# Minimum crystallisable thickness from nucleation barriers

A model La-doped HfO$_2$ film lies between two TiN electrodes. A crystalline nucleus in the amorphous film is a cylinder that touches both electrodes. Which film thickness is too small for such a nucleus to grow?

## Data

The values below stand for the output of an atomistic free-energy calculation. They were made for this exercise and rounded. Both films have the same composition and temperature.

| Film thickness | Nucleation barrier | Critical radius |
|---|---|---|
| $h_1$ = 2.0 nm | $B_1$ = 3.9 ± 0.1 eV | not calculated |
| $h_2$ = 5.0 nm | $B_2$ = 3.5 ± 0.1 eV | $r_2$ = 0.71 ± 0.03 nm |

The errors are independent standard errors, and the thicknesses are taken as exact.

**Find** the side-wall energy $\gamma$, the driving force $\Delta g$ and the interface term $s$, then the minimum thickness.

## Model

Here $\gamma>0$ is energy per side-wall area, and $\Delta g>0$ is the free energy released per crystallised volume. The energy of each electrode interface rises by $s>0$ per area on crystallisation. All three are independent of $r$ and $h$. A nucleus of radius $r$ costs

$$W(r)=2\pi r h\gamma-\pi r^2(h\Delta g-2s).$$

If $h\le h_0=2s/\Delta g$, $W$ rises with $r$ at every radius, so no through-thickness nucleus can grow downhill. If $h>h_0$, setting $dW/dr=0$ gives the maximum:

$$r^*=\frac{h\gamma}{h\Delta g-2s},\qquad B=W(r^*)=\frac{\pi\gamma^2h^2}{h\Delta g-2s}.$$

## Inversion

Define $y=h^2/B$. The barrier formula becomes a straight line,

$$y=m(h-h_0),\qquad m=\frac{\Delta g}{\pi\gamma^2}.$$

Barriers alone therefore fix $m$ and $h_0$, but not the three energies separately. The radius supplies the missing scale, because $B=\pi\gamma h r^*$:

$$m=\frac{y_2-y_1}{h_2-h_1},\quad h_0=h_1-\frac{y_1}{m},\quad \gamma=\frac{B_2}{\pi h_2r_2},\quad \Delta g=\pi\gamma^2m,\quad s=\frac{h_0\Delta g}{2}.$$

## Errors

Let $\beta_i=\delta B_i/B_i$, $\rho=\delta r_2/r_2$ and $a=(h_1-h_0)/(h_2-h_1)$. Differentiating the inversion formulas gives, to first order,

$$\begin{aligned}
\delta h_0&=a(h_2-h_0)(\beta_1-\beta_2),\\
\delta\gamma/\gamma&=\beta_2-\rho,\\
\delta\Delta g/\Delta g&=a\beta_1+(1-a)\beta_2-2\rho,\\
\delta s/s&=c\beta_1+(1-c)\beta_2-2\rho,\qquad c=ah_2/h_0.
\end{aligned}$$

For independent errors, square each term, add the squares and take the root.

## Answer

| Quantity | Value |
|---|---|
| $\gamma$ | 0.0503 ± 0.0026 J/m² |
| $\Delta g$ | 101.1 ± 8.9 J/cm³ |
| $s$ | 0.0757 ± 0.0066 J/m² |
| $h_0$ | 1.497 ± 0.023 nm |

The radius error contributes most of the variance of $\Delta g$ and $s$. It cancels from $h_0$, as does a fractional error common to both barriers.

The thickness with the lowest barrier follows from

$$mB=\frac{h^2}{h-h_0}=4h_0+\frac{(h-2h_0)^2}{h-h_0}.$$

For $h>h_0$ the last term is non-negative and vanishes at $h=2h_0=4s/\Delta g$. Here that is 2.994 ± 0.045 nm. Thinning the film towards this value lowers the barrier; thinning it further raises the barrier, which diverges as $h$ falls to $h_0$.

The lowest barrier at $h=2h_0$ appears as the minimum of $B$ plotted against film thickness, with $m$ = 2.04 nm/eV and $h_0$ = 1.497 nm held fixed. The curve passes through the two given barriers, from which $m$ and $h_0$ were obtained. It rises slowly on the thick side of the minimum and steeply on the thin side, towards $h_0$, which lies just beyond the left edge.

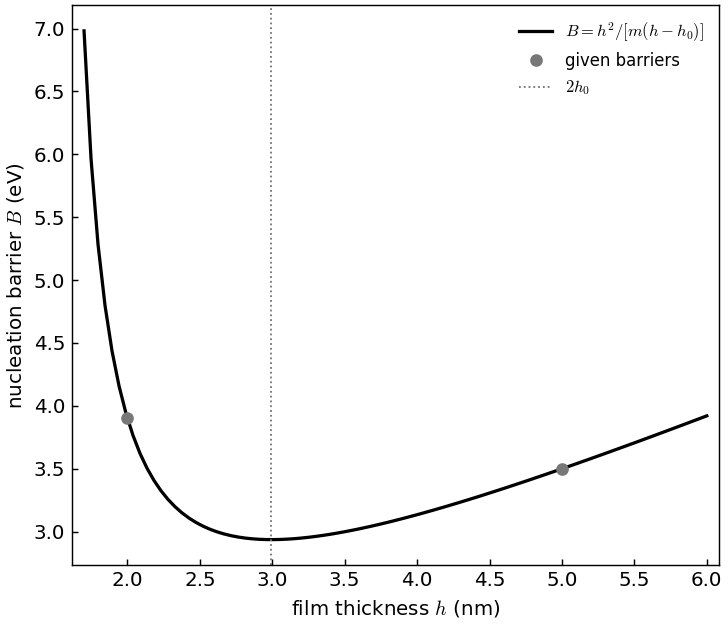

